# Saturation current and transit time of a graded-gap short diode

## Statement

An n-type InP region adjoins a p-type InGaAs layer whose indium content is graded. The coordinate $x$ runs through the quasi-neutral part of the p-type layer, from the edge of the space-charge region at $x=0$ to an ohmic contact at $x=W$. Let $q>0$ be the elementary charge, $k$ the Boltzmann constant, $T$ the temperature, $D_n$ the electron diffusivity, $N_A$ the ionized acceptor density and $n_i(x)$ the local intrinsic density. The forward voltage $V$ is positive. The electron current density $J$ is counted positive when conventional current flows toward $-x$, which means that electrons move toward the contact.

**General grading.** Under premises 1 to 6 below,

$$
J=J_0\left(e^{qV/kT}-1\right),\qquad
J_0=\frac{q}{\displaystyle\int_0^W\frac{N_A(x)}{D_n(x)\,n_i^2(x)}\,dx}. \tag{1}
$$

The transit time $\tau$, defined as the excess electron charge per unit area divided by $J$ at $V\neq0$, is

$$
\tau=\int_0^W\frac{n_i^2(x)}{N_A(x)}\int_x^W\frac{N_A(y)}{D_n(y)\,n_i^2(y)}\,dy\,dx. \tag{2}
$$

**Linear grading.** Let the gap fall linearly by $\Delta E_g$ from $x=0$ to $x=W$, and let $d=\Delta E_g/kT$. If premise 7 also holds,

$$
J_0=\frac{qD_n n_i^2(0)}{N_A W}\,\frac{d}{1-e^{-d}}, \tag{3}
$$

$$
\tau=\frac{W^2}{D_n}\,\frac{d-1+e^{-d}}{d^2}. \tag{4}
$$

A positive $d$ means a gap that narrows away from the junction. The formulas hold for either sign of $d$, and their values at $d=0$ are the limits derived below.

## Premises

1. The problem is one-dimensional, steady and isothermal. The width $W$ is held fixed as $V$ varies.
2. Both carrier types obey Boltzmann statistics, with electron and hole quasi-Fermi levels $F_n$ and $F_p$.
3. The layer is quasi-neutral and in low injection, so the hole density is $p=N_A$.
4. Recombination and generation in the layer are set to zero.
5. The level $F_p$ is flat in the layer. The level $F_n$ is flat across the space-charge region and the heterointerface, so $F_n-F_p=qV$ at $x=0$. The contact imposes $F_n=F_p$ at $x=W$.
6. The electron current obeys $J_{n,x}=\mu_n n\,dF_n/dx$, where $J_{n,x}$ is its component along $+x$, $n$ is the electron density and $\mu_n$ is the mobility. The Einstein relation $D_n=\mu_n kT/q$ holds.
7. For linear grading, $N_A$, $D_n$ and the product $N_cN_v$ of the effective densities of states are uniform.

The quantity $J_0$ is the electron part of the saturation current density. Holes injected into the InP are not counted in it.

## Proof of the general result

**Step 1: a variable that absorbs the grading.** Boltzmann statistics give

$$
n=N_c e^{(F_n-E_c)/kT},\qquad p=N_v e^{(E_v-F_p)/kT},
$$

where $E_c$ and $E_v$ are the band edges. With $E_g=E_c-E_v$ and $n_i^2=N_cN_v e^{-E_g/kT}$, the product of the two densities is

$$
np=n_i^2u,\qquad u=e^{(F_n-F_p)/kT}.
$$

Premise 5 fixes the boundary values $u(0)=e^{qV/kT}$ and $u(W)=1$.

**Step 2: the current in terms of $u$.** Since $F_p$ is flat, $dF_n/dx=kT\,d(\ln u)/dx$. The Einstein relation and $n/u=n_i^2/N_A$ then give

$$
J_{n,x}=\mu_n kT\,\frac{n}{u}\frac{du}{dx}
=qD_n\frac{n_i^2}{N_A}\frac{du}{dx}.
$$

By the sign convention, $J=-J_{n,x}$. Hence

$$
\frac{du}{dx}=-\frac{J}{q}\,\frac{N_A}{D_n n_i^2}. \tag{5}
$$

**Step 3: integration.** In steady state without recombination or generation, electron continuity makes $J$ independent of $x$. Integrating (5) from $x$ to $W$ and using $u(W)=1$ gives

$$
u(x)-1=\frac{J}{q}\int_x^W\frac{N_A(y)}{D_n(y)n_i^2(y)}\,dy. \tag{6}
$$

At $x=0$ the left side is $e^{qV/kT}-1$. Solving for $J$ gives (1). For $V\to-\infty$ the exponential vanishes and $J\to-J_0$, which identifies $J_0$ as the saturation current density.

**Step 4: stored charge.** At equilibrium $u=1$, so the electron density is $n_i^2/N_A$. The excess density is therefore

$$
\Delta n(x)=\frac{n_i^2(x)}{N_A(x)}\,[u(x)-1]. \tag{7}
$$

Inserting (6) into (7), integrating over the layer and multiplying by $q/J$ gives (2). The voltage cancels.

The ratio is a transit time in the following sense. The excess electrons carry the current $J$ with a mean velocity $v(x)=J/[q\,\Delta n(x)]$, so

$$
\int_0^W\frac{dx}{v(x)}=\frac{q}{J}\int_0^W\Delta n(x)\,dx=\tau.
$$

## Proof for linear grading

**Step 5: intrinsic density.** The gap is $E_g(x)=E_g(0)-\Delta E_g\,x/W$. With $N_cN_v$ uniform,

$$
n_i^2(x)=n_i^2(0)\,e^{dx/W}.
$$

The sign of the exponent is positive because a smaller gap gives a larger intrinsic density.

**Step 6: saturation current.** The integral in (1) becomes

$$
\frac{N_A}{D_n n_i^2(0)}\int_0^W e^{-dx/W}\,dx
=\frac{N_A W}{D_n n_i^2(0)}\,\frac{1-e^{-d}}{d}.
$$

Dividing $q$ by this expression gives (3).

**Step 7: density profile.** Equations (6) and (7) give

$$
\Delta n(x)=\frac{J}{qD_n}\,e^{dx/W}\int_x^W e^{-dy/W}\,dy
=\frac{JW}{qD_n d}\left[1-e^{-d(1-x/W)}\right]. \tag{8}
$$

This profile vanishes at the contact. Differentiating it confirms the drift-diffusion balance

$$
\frac{J}{q}=D_n\frac{d}{W}\,\Delta n-D_n\frac{d\,\Delta n}{dx}. \tag{9}
$$

In the first term, $d/W$ is the number $d$ divided by the width. By the Einstein relation, $D_n d/W=\mu_n\Delta E_g/(qW)$. The grading thus acts on electrons as a force $\Delta E_g/W$, directed toward the contact when $d>0$.

**Step 8: transit time.** Integrating (8) gives

$$
\int_0^W\Delta n\,dx
=\frac{JW}{qD_n d}\left[W-\frac{W}{d}\left(1-e^{-d}\right)\right]
=\frac{JW^2}{qD_n}\,\frac{d-1+e^{-d}}{d^2}.
$$

Multiplication by $q/J$ gives (4). This completes the proof.

## Consequences

**Ungraded limit.** Expansion of the exponential about $d=0$ gives

$$
\frac{d}{1-e^{-d}}\to1,\qquad \frac{d-1+e^{-d}}{d^2}\to\frac12.
$$

Thus $J_0\to qD_nn_i^2(0)/(N_AW)$ and $\tau\to W^2/(2D_n)$.

**Direction of the effect.** The two factors have the representations

$$
\frac{1-e^{-d}}{d}=\int_0^1e^{-ds}\,ds,\qquad
\frac{d-1+e^{-d}}{d^2}=\int_0^1(1-s)e^{-ds}\,ds.
$$

Both integrals decrease as $d$ increases, because $e^{-ds}$ does so for every $s>0$. At fixed $n_i(0)$, $N_A$, $D_n$ and $W$, a stronger narrowing toward the contact therefore raises $J_0$ and shortens $\tau$. A gap that widens toward the contact has the opposite effect.

For $d>0$, the first integral lies between $e^{-d}$ and 1. The graded layer's $J_0$ consequently lies between those of two uniform layers with the same $N_A$, $D_n$, $W$ and $N_cN_v$: one with the gap at $x=0$, the other with the gap at $x=W$.

**Comparison with pure drift.** For $d>0$, define the drift time

$$
\tau_d=\frac{W}{\mu_n\Delta E_g/(qW)}=\frac{W^2}{D_n d}.
$$

Equation (4) then reads

$$
\tau=\tau_d\left(1-\frac{1-e^{-d}}{d}\right).
$$

The bracket is between 0 and 1, so $\tau<\tau_d$. Equation (9) shows the reason: the profile (8) falls toward the contact, and diffusion adds to drift. As $d\to\infty$, the ratio $\tau/\tau_d$ tends to 1.

**Charge at fixed voltage.** Setting $x=0$ in (8) and eliminating $J$ from the stored charge $Q=J\tau$ gives

$$
Q=qW\,\Delta n(0)\left(\frac{1}{1-e^{-d}}-\frac1d\right),\qquad
\Delta n(0)=\frac{n_i^2(0)}{N_A}\left(e^{qV/kT}-1\right).
$$

The derivative of the bracket is $1/d^2-1/[4\sinh^2(d/2)]$. It is positive for $d>0$ because $\sinh(d/2)>d/2$. The bracket rises from $1/2$ at $d\to0$ to 1 at $d\to\infty$. At fixed forward voltage and fixed $n_i(0)$, $N_A$, $D_n$ and $W$, narrowing the gap toward the contact thus raises the stored charge by a factor below 2, whereas the current grows by $d/(1-e^{-d})$, which has no upper bound.

## Numerical illustration

Consider a model p-InGaAs layer on n-type InP at 300 K. Its indium content is graded so that the gap falls linearly toward the contact. The layer parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Quasi-neutral width $W$ | 400 nm |
| Total gap reduction $\Delta E_g$ | 80 meV |
| Electron diffusivity $D_n$ | 50 cm²/s |
| Acceptor density $N_A$ | 5 × 10¹⁷ cm⁻³ |
| Intrinsic density at the junction edge $n_i(0)$ | 2 × 10¹¹ cm⁻³ |

The reduced grading is $d=\Delta E_g/kT=$ 3.09. The table compares the model layer with an ungraded layer that has the same $n_i(0)$, $N_A$, $D_n$ and $W$.

| Quantity | Ungraded | Graded |
|---|---|---|
| $J_0$ (A/cm²) | 1.60 × 10⁻⁸ | 5.19 × 10⁻⁸ |
| $\tau$ (ps) | 16.0 | 7.15 |

The grading multiplies the saturation current density by 3.24 and the transit time by 0.447. The drift time $\tau_d$ is 10.3 ps, longer than the graded layer's transit time, as the inequality above requires.

The curves for $J_0$ and $\tau$ cross at $\Delta E_g=0$, where both ratios to the ungraded values equal 1. They are plotted against the total gap reduction at 300 K, with $n_i(0)$, $N_A$, $D_n$ and $W$ held at the values of the model layer. Narrowing toward the contact ($\Delta E_g>0$) raises $J_0$ and shortens $\tau$, while widening ($\Delta E_g<0$) does the reverse.

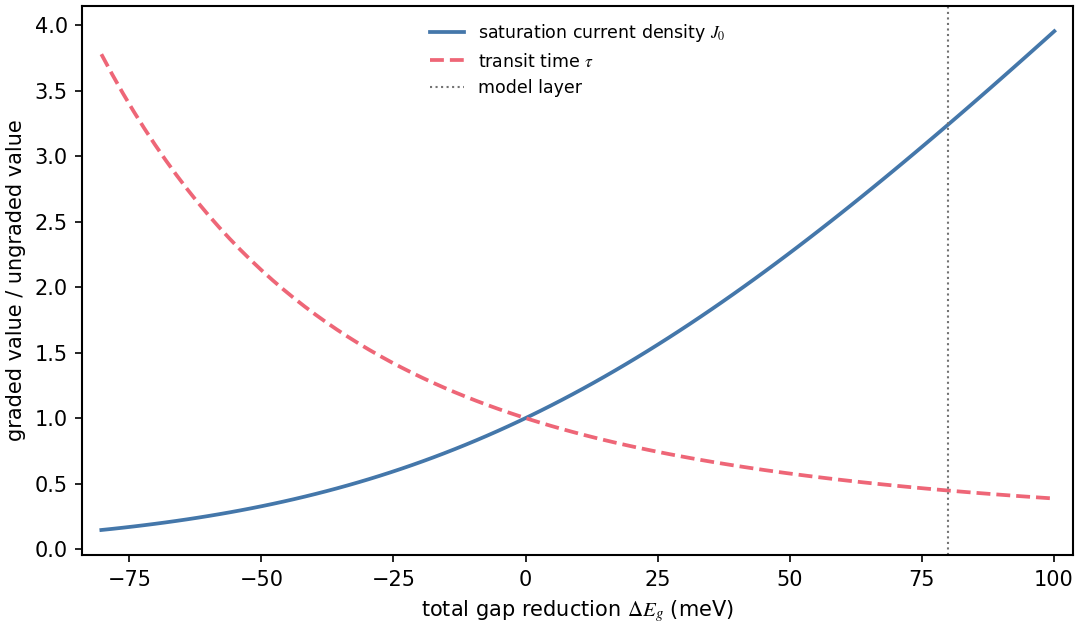

At a forward voltage of 0.4 V, equation (1) gives $J=$ 0.272 A/cm². The excess density is largest at $x=0$, where $\Delta n(0)/N_A=$ 8.39 × 10⁻⁷. This small ratio is consistent with the low-injection premise.